Redundant-via gain and its common-cause ceiling

Two vias in parallel protect a connection against defects that open one via at a time. They do not protect it against a cause that opens both together. If a fraction b of the failure probability comes from such shared causes, doubling a via lowers the failure probability by a factor smaller than 1/b, and further vias at the same site leave that bound in place. The derivation below gives the gain, its distance from the ceiling, its link to critical area and its effect on the yield of a whole network.

1. Premises and notation

A site is one place in the layout where two metal lines must be connected. It holds one via (single site) or two vias in parallel (doubled site). A site fails when it has no conducting path left, and one conducting via is enough to keep it working.

Two kinds of cause open vias:

• A shared cause opens every via at the site. Its probability per site is s = bp, whether the site holds one via or two.
• An individual cause opens one particular via. Its probability per via is q = (1 − b)p, the same for each via.

The shared event and the individual events are mutually independent. The parameters satisfy 0 < p < 1 and 0 < b < 1, so s and q also lie between 0 and 1.

By this convention p = s + q is the sum of the two cause probabilities, and b = s/(s + q) is the shared fraction of that sum. Because both causes can strike the same via, p differs from the failure probability of a single via by a term of second order, which the next section finds.

2. Failure probability of a single site

A single site works when neither the shared nor the individual cause occurs. By independence the probability of this is (1 − s)(1 − q). The failure probability is therefore

P₁ = 1 − (1 − s)(1 − q) = s + q − sq.

Inserting s = bp and q = (1 − b)p gives

P₁ = p − b(1 − b)p².

The subtracted term is the probability that both causes occur, which the sum s + q counts twice. Since that term is positive, P₁ < p.

3. Failure probability of a doubled site

Split the outcomes by whether the shared cause occurs.

• With probability s it occurs, and the site fails.
• With probability 1 − s it does not occur. The site then fails if both individual causes occur, which has probability q².

The two cases exclude each other, so their probabilities add:

P₂ = s + (1 − s)q².

In terms of p and b,

P₂ = bp + (1 − b)²p²(1 − bp).

The first term is proportional to p and the second contains p². Doubling has squared the individual part and left the shared part as it was.

4. The gain and its ceiling

Define the gain as the ratio of the failure probabilities:

G = P₁/P₂ = [1 − b(1 − b)p] / [b + (1 − b)²p(1 − bp)],

where a common factor p has been cancelled.

The numerator is smaller than 1, because b(1 − b)p is positive. The denominator is larger than b, because (1 − b)²p(1 − bp) is positive. Hence

G < 1/b for every p and b between 0 and 1.

As p → 0 at fixed b, the numerator tends to 1 and the denominator to b, so G → 1/b. The ceiling is thus approached in this limit and is not reached at any positive p.

The order of the limits matters. If b is set to 0 first, then P₁ = p and P₂ = p², and the gain is 1/p, which grows without bound as p → 0. A model without a shared cause therefore has no ceiling of the form 1/b.

5. Distance from the ceiling

To see what "small p" has to mean, compute the relative shortfall

1 − bG = (P₂ − bP₁)/P₂.

Write out the numerator:

P₂ − bP₁ = bp + (1 − b)²p²(1 − bp) − bp + b²(1 − b)p².

The terms bp cancel. Taking out the common factor (1 − b)p² leaves

P₂ − bP₁ = (1 − b)p²[(1 − b)(1 − bp) + b²].

The square bracket is positive. It is also smaller than (1 − b) + b² = 1 − b(1 − b), which is smaller than 1. With P₂ > bp in the denominator this gives

0 < 1 − bG < (1 − b)p/b,

or, solved for the gain,

(1/b)[1 − (1 − b)p/b] < G < 1/b.

The gain is close to 1/b when (1 − b)p/b is small, and so in particular when p is small compared with b.

How small must p be before the gain settles at its ceiling? The plot shows G against p with b held fixed at 0.1, 0.01 and 0.001, together with the case b = 0, which has no shared cause. As p decreases, each curve with a shared cause levels off towards its own 1/b once p is well below b, while the curve for b = 0 keeps rising as 1/p.

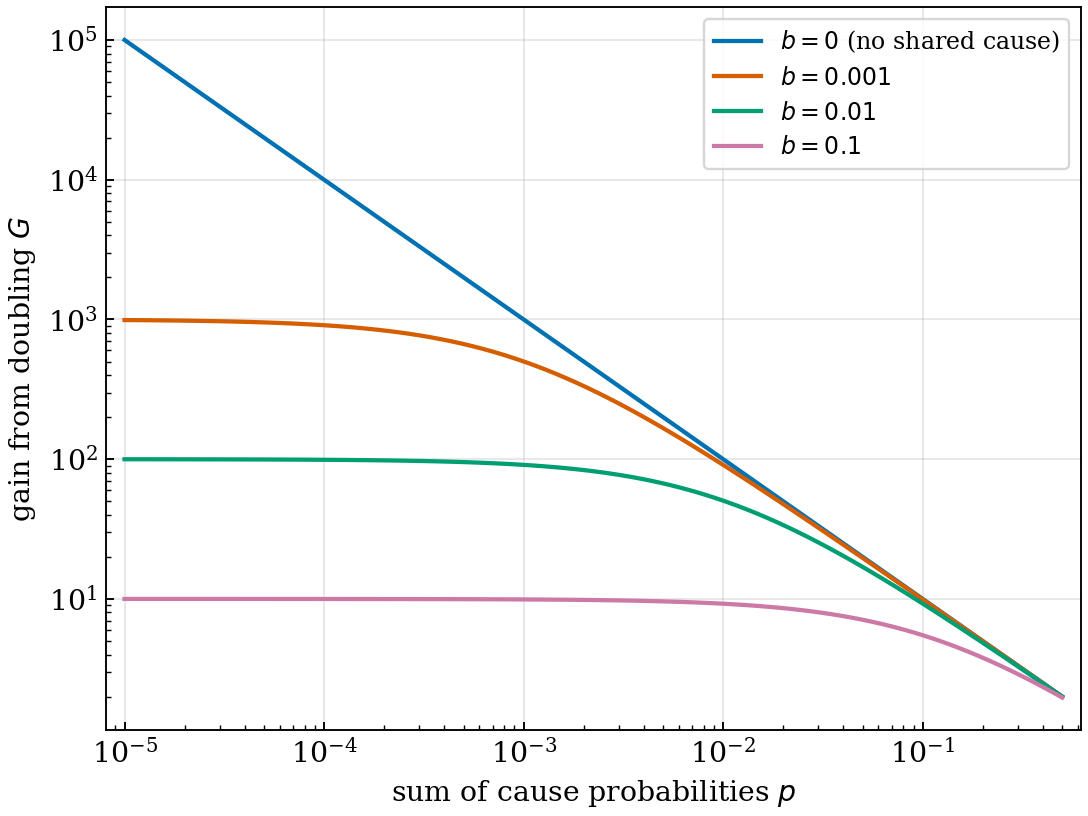

The leading term of the shortfall follows by letting p → 0 in the bracket and replacing P₂ by bp:

1 − bG = [(1 − b)(1 − b + b²)/b] p + terms of order p² and higher.

6. A third via and beyond

Let a site hold m vias, with the same s per site and the same q per via. The reasoning of section 3 applies with q² replaced by qᵐ:

Pₘ = s + (1 − s)qᵐ.

Adding one more via lowers the failure probability by

Pₘ − Pₘ₊₁ = (1 − s)qᵐ(1 − q),

which is positive and shrinks by the factor q at each step. Since qᵐ → 0 as m grows, Pₘ falls towards s but stays above it. The gain over a single site therefore obeys

P₁/Pₘ < P₁/s = [1 − b(1 − b)p]/b < 1/b.

The improvement still available after doubling, even with an unlimited number of further vias, is the factor

P₂/s = 1 + (1 − s)q²/s.

The last term is smaller than q²/s = (1 − b)²p/b. When p/b is small, a third via has little left to remove.

7. Which cause to reduce

The same formula shows where process effort acts on a doubled site. Differentiating P₂ = s + (1 − s)q² gives

∂P₂/∂s = 1 − q² and ∂P₂/∂q = 2(1 − s)q.

For small relative changes, multiply each derivative by its own variable and divide by P₂:

Eₛ = s(1 − q²)/P₂ and E_q = 2(1 − s)q²/P₂.

These sensitivities give the relative change of P₂ per relative change of s or q. Their ratio is

E_q/Eₛ = 2(1 − s)q²/[s(1 − q²)].

As p → 0 at fixed b, this ratio tends to zero in proportion to p. Eₛ tends to 1 in the same limit. The failure probability of the doubled site then follows the shared cause, and a given relative reduction of s is worth more than the same relative reduction of q.

8. The ceiling as a ratio of critical areas

The parameter b can be tied to the layout. Let point defects fall at random with density D per unit area, as a Poisson process, and let their sizes be drawn independently from one distribution. For each defect size, mark the positions of the defect centre that open a via. Averaging the marked area over the size distribution gives a critical area.

Let A_c be the critical area for defects that open both vias, and A_i the critical area for defects that open one particular via and spare the other. For a single site, let defects of the first class open its via with the same critical area A_c, and let the individual class have the same A_i.

The classes are disjoint sets of defect position and size. Counts of a Poisson process in disjoint sets are independent, so the independence premise of section 1 is satisfied. The probability of at least one defect in each class is

s = 1 − exp(−D A_c) and q = 1 − exp(−D A_i).

For D → 0 these become D A_c and D A_i to first order. The shared fraction then tends to

b = s/(s + q) → A_c/(A_c + A_i),

and the gain tends to

G → (A_c + A_i)/A_c = 1 + A_i/A_c.

A layout change that lowers A_c while keeping A_i fixed raises this limit. A change that lowers A_i while keeping A_c fixed lowers the limit, although it also lowers the failure probability of the single site. The gain by itself is therefore not a measure of quality: two layouts should be compared by their values of P₂.

9. Finding b from two test structures

Suppose P₁ and P₂ are known from single and doubled test sites that obey the premises. The working probabilities are

1 − P₁ = (1 − s)(1 − q),
1 − P₂ = (1 − s)(1 − q²) = (1 − s)(1 − q)(1 + q).

Dividing the second by the first leaves 1 + q, so

q = (1 − P₂)/(1 − P₁) − 1 = (P₁ − P₂)/(1 − P₁).

Then 1 − q = (1 − 2P₁ + P₂)/(1 − P₁), and 1 − s = (1 − P₁)/(1 − q) gives

s = (P₂ − P₁²)/(1 − 2P₁ + P₂).

Finally p = s + q and b = s/(s + q).

The numerator P₂ − P₁² has a direct statistical meaning. Assign to each via of a doubled site the value 1 if it is open and 0 if it conducts. Each value has mean P₁, and their product has mean P₂. Their covariance is therefore P₂ − P₁². In this model it equals s(1 − s)(1 − q)², which is positive for s > 0 and vanishes for s = 0. The shared cause is what correlates the two vias.

When P₁ and P₂ are replaced by observed failure fractions, the same formulas give estimates of s, q and b, and these carry the sampling error of the fractions.

10. From one site to a network

Let a network contain N sites, all of which must work. Assume that different sites fail independently, so that a shared cause reaches the vias of one site and no further. The layout has room to double a fraction f of the sites, and the others stay single. Let fN be a whole number.

The expected number of failed sites is the sum of the individual failure probabilities:

Λ(f) = N[(1 − f)P₁ + fP₂].

Dividing Λ(0) = NP₁ by this and using P₂/P₁ = 1/G gives the network gain

G_net = 1/(1 − f + f/G).

For f > 0 the bound G < 1/b means f/G > fb, so

G_net < 1/(1 − f + fb).

There are now two limits: the sites left single contribute 1 − f to the denominator, and the shared cause at the doubled sites contributes at least fb.

The network yield is the probability that every site works:

Y(f) = (1 − P₁)^((1 − f)N) · (1 − P₂)^(fN).

If every site is made redundant with any number of vias, Pₘ > s implies a yield below (1 − s)^N. This yield ceiling can be raised by reducing s or the number of sites, but not by adding vias to the sites.

11. Numerical illustration: an Al–W via network

Consider a model network of aluminium lines joined by tungsten vias, with p = 10⁻⁷ and b = 0.05 given. The network size N = 10⁷ sites and the doubled fraction f = 0.8 are assumed. The materials enter through p and b alone, and the results belong to this model network.

Cause probabilities:
• shared, per site: s = bp = 5.00 × 10⁻⁹
• individual, per via: q = (1 − b)p = 9.50 × 10⁻⁸

Failure probabilities:
• single site: P₁ = 1.00 × 10⁻⁷
• doubled site: P₂ = 5.00 × 10⁻⁹

Gain from doubling:
• ceiling: 1/b = 20
• gain: G = 19.999964
• relative shortfall: 1 − bG = 1.81 × 10⁻⁶
• upper bound on the shortfall: (1 − b)p/b = 1.90 × 10⁻⁶

The gain lies below its ceiling, and the shortfall lies below its bound. Leaving out the shared cause while keeping the same p would give a doubled-site failure probability p² = 1.00 × 10⁻¹⁴ and a gain 1/p = 1.00 × 10⁷. That prediction overstates the gain by a factor of 5.00 × 10⁵.

An unlimited number of further vias at a doubled site could lower its failure probability by a relative amount of at most (P₂ − s)/P₂ = 1.80 × 10⁻⁶. The sensitivity of P₂ to the individual cause is E_q = 3.61 × 10⁻⁶, against Eₛ = 1.00 for the shared cause. At a doubled site, a given small relative reduction of s therefore lowers P₂ more than the same relative reduction of q.

For the network as a whole:

• All sites single: 1.00 expected failed sites, yield 36.8 percent.
• Fraction f doubled: 0.240 expected failed sites, yield 78.7 percent.
• All sites doubled: 0.0500 expected failed sites, yield 95.1 percent.

With the fraction f doubled, the network gain is 4.17, and the sites left single cause 83.3 percent of the expected failures. Doubling these remaining sites raises the network gain to G, where the shared cause sets the ceiling of 20.